## Appendix: Developer window of a metal-oxide cluster resist

### Problem

A film of separate metal-oxo clusters is developed in an organic solvent at $T =$ 300 K. Exposure removes a fraction $x$ of the ligands and changes the solubility parameter of the film to $\delta_0 + xg$, with $g>0$. The solvent has solubility parameter $\delta_s$ and molar volume $v$, and each cluster has $N$ times the volume of a solvent molecule. The model system has these assumed parameters, independent of $x$ where they are constants:

- $\delta_0 =$ 17 (J/cm³)$^{1/2}$, $g =$ 12 (J/cm³)$^{1/2}$
- $\delta_s =$ 21.5 (J/cm³)$^{1/2}$, $v =$ 100 cm³/mol
- $N =$ 400

The interaction parameter per solvent volume is

$$\chi(x)=\frac{v(\delta_s-\delta_0-xg)^2}{RT}.$$

(a) Find the range of $x$ in which film and solvent mix in all proportions, first for $N\to\infty$ and then for the given $N$.

(b) Decide whether areas with $x =$ 0.15 and $x =$ 0.80 can demix.

### Solution

**Critical interaction.** Let $\phi$ be the volume fraction of clusters. The Flory–Huggins free energy of mixing, per mole of solvent-sized sites, is

$$\frac{\Delta G}{RT}=\frac{\phi}{N}\ln\phi+(1-\phi)\ln(1-\phi)+\chi\phi(1-\phi),$$

and its curvature is

$$\frac{1}{RT}\frac{d^2\Delta G}{d\phi^2}=\frac{1}{N\phi}+\frac{1}{1-\phi}-2\chi.$$

The sum of the first two terms is smallest at $\phi_c=1/(1+\sqrt N)$, where it equals $(1+N^{-1/2})^2$. The curvature therefore becomes negative at some $\phi$ once $\chi$ exceeds

$$\chi_c=\tfrac12\left(1+N^{-1/2}\right)^2 .$$

A mixture with negative curvature lowers its free energy by splitting into two phases. For $\chi\le\chi_c$ the free energy is convex, and the mixture stays in one phase at every $\phi$. As $N\to\infty$, $\chi_c\to\tfrac12$.

**Window edges.** The condition $\chi(x)\le\chi_c$ reads $|\delta_s-\delta_0-xg|\le\sqrt{RT\chi_c/v}$, so the edges are

$$x_\pm=\frac{\delta_s-\delta_0\pm\sqrt{RT\chi_c/v}}{g}=\frac{\delta_s-\delta_0\pm(1+N^{-1/2})\,s}{g},\qquad s=\sqrt{\frac{RT}{2v}} .$$

Demixing begins on the high-loss side at $x^*=x_+$.

**(a)** With $RT/v =$ 24.9 J/cm³, $s =$ 3.53 (J/cm³)$^{1/2}$. The solvent mismatch at zero loss is $\delta_s-\delta_0 =$ 4.50 (J/cm³)$^{1/2}$. The unit (J/cm³)$^{1/2}$ cancels on division by $g$.

For $N\to\infty$:

- $x_- =$ 0.0807
- $x_+ =$ 0.669

For $N =$ 400, $\chi_c =$ 0.551 and:

- $x_- =$ 0.0660
- $x_+ = x^* =$ 0.684

The finite cluster size moves each edge outward by $N^{-1/2}s/g =$ 0.0147. Both windows lie inside $0<x<1$.

**(b)** The definition of $\chi$ gives:

- At $x =$ 0.15, $\chi =$ 0.292. This is below $\tfrac12$, so the area mixes with the solvent in all proportions.
- At $x =$ 0.80, $\chi =$ 1.04. This is above $\chi_c$, so the area demixes over a range of $\phi$.

**Result.** In this model the developer window is 0.0660 $\le x\le$ 0.684. Raising $\delta_s$ by $\Delta$ at fixed $v$ shifts both edges upward by $\Delta/g$ and leaves the width $2(1+N^{-1/2})s/g =$ 0.618 unchanged.

The interaction parameter $\chi$ is plotted against the fraction $x$ of ligands removed, at $T =$ 300 K with $\delta_0 =$ 17, $g =$ 12 and $\delta_s =$ 21.5 (J/cm³)$^{1/2}$ and $v =$ 100 cm³/mol; the horizontal lines mark $\chi_c$ for $N =$ 400 and for $N\to\infty$. The curve falls to zero where film and solvent have equal solubility parameters, and its crossings with each line are the edges of the corresponding window. The area with $x =$ 0.15 lies below both lines, the one with $x =$ 0.80 above both.

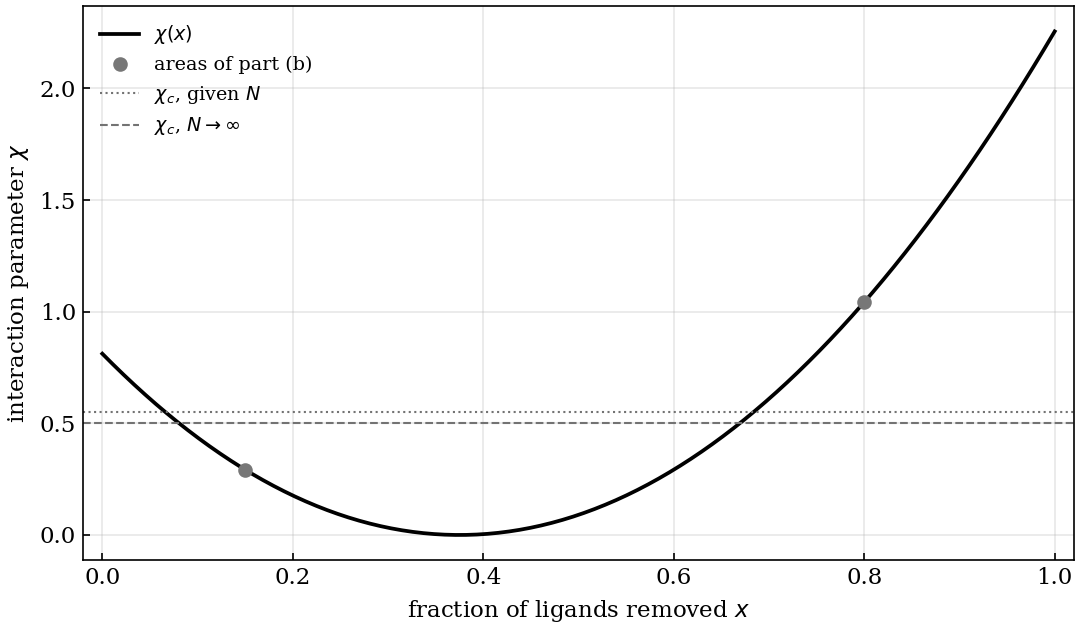

